# Solution key: cusp depth above a filled nitride slot

## Question

A long slot with vertical walls is etched into a flat wafer. Its width is $W =$ 60 nm and its depth is $D =$ 300 nm. Silicon nitride is deposited on it by low-pressure chemical vapour deposition (LPCVD). The film is taken to be perfectly conformal, and its thickness on the flat field far from the slot is $t$.

(a) For $t > W/2$, find the shape of the film surface above the slot and the depth $\delta$ of the cusp at its centre. (6 marks)

(b) Find the form of $\delta$ for $t$ much larger than $W$, and the relative shortfall of that form. (4 marks)

(c) Evaluate $\delta$ for $t =$ 100 nm. (2 marks)

(d) Find the film thickness at which the cusp depth has fallen to 2 nm. (4 marks)

## Conventions and premises

- The coordinate $x$ runs across the slot and $y$ points upward. The origin lies midway between the two top corners, in the plane of the original wafer surface. The corners are sharp and sit at $x = \pm W/2$, $y = 0$.
- The slot is long enough for the problem to be treated in the $x$–$y$ plane.
- Perfectly conformal means that the film occupies every point outside the original solid whose distance to the nearest point of that solid is at most $t$.
- The slot depth satisfies $D \ge W/2$.
- The cusp depth $\delta$ is the vertical distance from the flat film surface, at $y = t$, down to the lowest point of the film surface above the slot.

## Attempt A: wrong

**This attempt is wrong, and so is its answer.** Its lines are numbered so that the fault can be located.

**A1.** Above the slot, the film surface grows outward from the top corners. Each surface point therefore lies at distance $t$ from a corner.

**A2.** The slot has width $W$, so the horizontal distance from a corner to the cusp is $W$.

**A3.** Let $y_c$ be the height of the cusp above the original wafer surface. The right triangle with hypotenuse $t$ and legs $W$ and $y_c$ gives

$$y_c = \sqrt{t^2 - W^2}.$$

**A4.** The flat film surface is at height $t$, so

$$\delta_A = t - \sqrt{t^2 - W^2}.$$

**A5.** For $t$ much larger than $W$, expansion of the root gives $\delta_A \to W^2/(2t)$.

**A6.** With $W =$ 60 nm and $t =$ 100 nm, the cusp bottom is at $y_c =$ 80 nm and the depth is $\delta_A =$ 20 nm.

**A7.** Solving A4 for the thickness gives $t = W^2/(2\delta_A) + \delta_A/2$. A cusp depth of 2 nm then calls for a film of 901 nm.

*Wrong final answer: $\delta_A = t - \sqrt{t^2 - W^2}$, or 20 nm in this slot.*

## The symptom

Two common checks let the wrong answer through. The expression in A4 has the dimension of a length, and it can be written as

$$\delta_A = \frac{W^2}{t + \sqrt{t^2 - W^2}},$$

which falls to zero as $t$ grows. A thick film thus becomes flat in this formula too.

The check that exposes the fault is the moment of closure. Each wall carries a film of thickness $t$, and the two films together span the slot when $2t = W$. The slot closes at $t = W/2 =$ 30 nm. From then on there is a continuous film surface above it, and that surface must have a real height.

Take $t =$ 45 nm. This is above the closure thickness, so a cusp exists. The quantity under the root in A3 is

$t^2 - W^2 =$ −1575 nm²,

which is negative. Attempt A assigns no real height to a surface that is there.

The same fault shows at $t = W$. Attempt A puts the cusp bottom at $y_c = 0$, level with the slot opening, as if the slot were just closing. Its closure thickness is $W$, twice the thickness at which the wall films meet. A factor of 2 in a length that sets closure points to the horizontal leg of the triangle.

## The faulty line

The fault is in **A2**. The width $W$ is the distance from one corner to the other. The two corners are equivalent, so the cusp lies on the mid-plane $x = 0$, and its horizontal distance from either corner is $W/2$.

A2 also contradicts itself. If the cusp were a horizontal distance $W$ from the left corner and, by symmetry, $W$ from the right corner, the corners would be $2W$ apart.

Line A1 is sound, and it is proved below. Lines A3 to A7 follow correctly from a wrong leg.

## Mended derivation

### (a) Surface shape and cusp depth

**Step 1: the slot is full.** A point inside the slot at position $x$ is at distance $W/2 - |x|$ from the nearer wall. This is at most $W/2$. For $t > W/2$ every such point belongs to the film, and the film surface lies above the plane $y = 0$.

**Step 2: the nearest point of the solid.** Take a point $(x, y)$ with $|x| < W/2$ and $y > 0$. Compare its distances to the three parts of the original surface.

- *Flat top.* The nearest point of the flat top is the corner on the same side, at distance
$$r = \sqrt{\left(\tfrac{W}{2} - |x|\right)^2 + y^2}.$$
- *Walls.* A wall point at depth $z > 0$ on the same side has the same horizontal leg and the longer vertical leg $y + z$. It is farther away than the corner. The opposite wall has a horizontal leg at least as long, so it is no nearer.
- *Floor.* Every floor point is at least $y + D$ away. Since $D \ge W/2$,
$$y + D \ge y + \tfrac{W}{2} \ge \sqrt{y^2 + \tfrac{W^2}{4}} \ge r.$$

The nearest distance is therefore $r$, the distance to the nearer corner. This proves A1.

**Step 3: the surface.** The film surface is where $r = t$. Solving for the height gives

$$y(x) = \sqrt{t^2 - \left(\tfrac{W}{2} - |x|\right)^2}, \qquad |x| \le \tfrac{W}{2}.$$

These are two circular arcs of radius $t$, one centred on each corner. At $|x| = W/2$ they reach $y = t$ with zero slope and join the flat film smoothly.

**Step 4: the depth.** The height $y(x)$ falls as $|x|$ decreases, because the horizontal leg $W/2 - |x|$ grows. The lowest point is at $x = 0$, and

$$\boxed{\delta = t - \sqrt{t^2 - \frac{W^2}{4}}}$$

**Step 5: the corner at the bottom.** For $x > 0$ the slope is $y'(x) = (W/2 - x)/y$. At the centre it tends to

$$y'(0^+) = \frac{W}{2\sqrt{t^2 - W^2/4}},$$

and from the left it tends to the opposite value. The arcs meet in a V-shaped groove whose opening angle, measured through the gas, is $2\arccos[W/(2t)]$.

**Check by growth rate.** A conformal film advances along its surface normal by $dt$ when the flat film thickens by $dt$. At the groove bottom, the normal of either flank lies along the radius from its corner, and the cosine of its angle to the vertical is $y_c/t$. The height at $x = 0$ then rises by

$$dy_c = \frac{dt}{y_c/t} = \frac{t\,dt}{y_c}.$$

The groove starts at $y_c = 0$ when the slot closes at $t = W/2$. Integration of $y_c\,dy_c = t\,dt$ from there gives $y_c^2 = t^2 - W^2/4$, in agreement with Step 4. At closure the depth is $\delta = W/2$, a real value at the point where the symptom appeared.

### (b) Thick film

Write $\sqrt{t^2 - W^2/4} = t - \delta$ and square both sides. The terms in $t^2$ cancel, which leaves

$$\delta\,(2t - \delta) = \frac{W^2}{4}.$$

Division by $2t$ gives

$$\frac{W^2}{8t} = \delta\left(1 - \frac{\delta}{2t}\right).$$

The boxed result can also be written as $\delta = (W^2/4)/(t + \sqrt{t^2 - W^2/4})$. Its denominator exceeds $W/2$, so $\delta < W/2$ for $t > W/2$. Hence $\delta/(2t) < W/(4t)$, which vanishes as $t/W$ grows, and

$$\delta \to \frac{W^2}{8t} \qquad (t \gg W).$$

This form lies below the full result by the fraction $\delta/(2t)$ of $\delta$.

### (c) The slot in the question

For $W =$ 60 nm and $t =$ 100 nm:

- the cusp bottom is at $y_c =$ 95.4 nm;
- the cusp depth is $\delta =$ **4.61 nm**;
- the thick-film form gives 4.50 nm, which is 2.30 % below the full result;
- the opening angle of the groove is 145 degrees.

### (d) Thickness for a given cusp depth

Solving $\delta(2t - \delta) = W^2/4$ for $t$ gives

$$t = \frac{W^2}{8\delta} + \frac{\delta}{2}.$$

Squaring can introduce false roots, so the sign of $t - \delta$ has to be checked. Here $t - \delta = W^2/(8\delta) - \delta/2$, which is positive for $0 < \delta < W/2$. Furthermore,

$$t - \frac{W}{2} = \frac{(W/2 - \delta)^2}{2\delta} > 0,$$

so the slot is closed at this thickness, as the derivation requires. For $\delta =$ 2 nm the film must be **226 nm** thick.

## Size of the error

Attempt A satisfies $\delta_A(2t - \delta_A) = W^2$ for $t \ge W$. Division by the correct relation gives

$$\frac{\delta_A}{\delta} = 4\,\frac{2t - \delta}{2t - \delta_A}.$$

A longer horizontal leg gives a lower cusp bottom, so $\delta_A > \delta$ and the ratio exceeds 4. Both depths stay bounded as $t$ grows, since $\delta < W/2$ and $\delta_A \le W$. The ratio therefore tends to 4, the square of the factor 2 in the leg.

The results for the slot of width 60 nm are:

| Film thickness (nm) | Correct depth (nm) | Depth from attempt A (nm) | Ratio |
|---|---|---|---|
| 45 | 11.5 | no real value | none |
| 60 | 8.04 | 60 | 7.46 |
| 100 | 4.61 | 20 | 4.34 |
| 200 | 2.26 | 9.21 | 4.07 |

At $t =$ 100 nm the slip makes the cusp too deep by 15.4 nm, a factor of 4.34. It also makes the groove too sharp: with the leg $W$ the opening angle would be $2\arccos(W/t)$, or 106 degrees in place of 145 degrees.

The error carries over to the film thickness in part (d). For the same target depth $\delta$, the two thickness formulas differ by

$$\left(\frac{W^2}{2\delta} + \frac{\delta}{2}\right) - \left(\frac{W^2}{8\delta} + \frac{\delta}{2}\right) = \frac{3W^2}{8\delta}.$$

For a cusp of 2 nm this is 675 nm of nitride deposited without need: attempt A asks for 901 nm where 226 nm is enough.

The plot below shows the film thickness needed for a given cusp depth in the slot of width $W =$ 60 nm, from the correct formula, from attempt A and from the thick-film form. Attempt A asks for too thick a film at every depth shown, while the thick-film form joins the correct curve for shallow cusps and falls below it for deep ones. At the right-hand edge the correct curve ends at the closure thickness of 30 nm, where attempt A still asks for 75 nm.

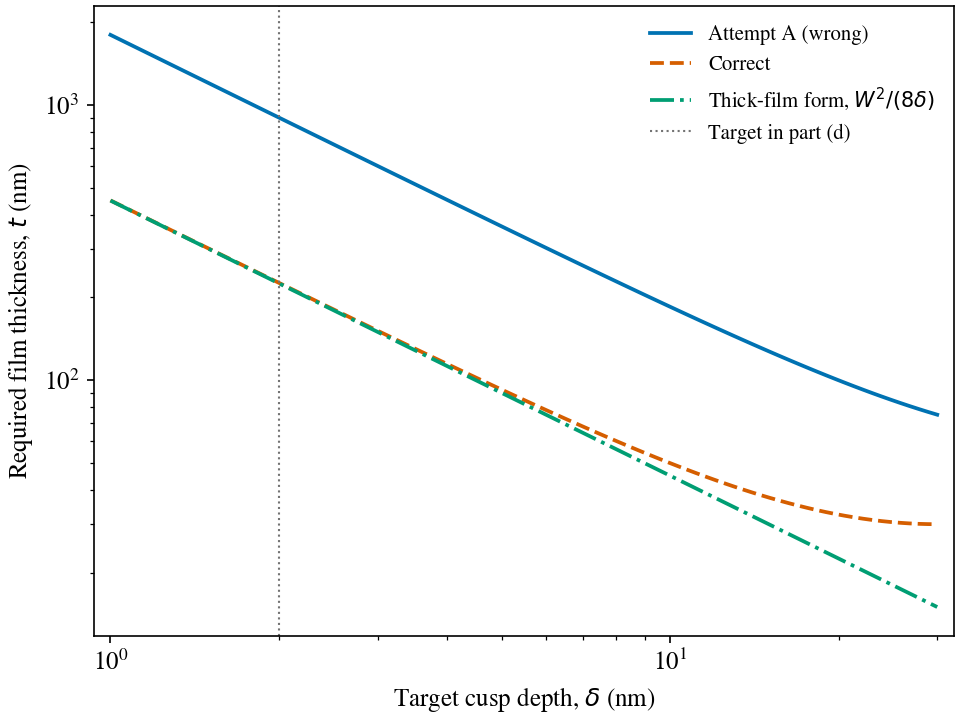

## Award of marks

**Part (a).** Give 2 marks for the distance argument that leads to arcs about the corners, 2 marks for the horizontal leg $W/2$, and 2 marks for the boxed result. An answer that follows attempt A earns the first 2 marks, because A1 is correct.

**Part (b).** Give 2 marks for $W^2/(8t)$ and 2 marks for the relative shortfall $\delta/(2t)$.

**Part (c).** Give 1 mark for the substitution and 1 mark for 4.61 nm.

**Part (d).** Give 2 marks for the formula for $t$, 1 mark for the check that the root is admissible, and 1 mark for 226 nm.

**Final answers.** For a perfectly conformal film with $t > W/2$ over a sharp-cornered vertical slot with $D \ge W/2$, the cusp depth is $\delta = t - \sqrt{t^2 - W^2/4}$, and it tends to $W^2/(8t)$ for $t \gg W$. In the slot of the question it is 4.61 nm at a film thickness of 100 nm.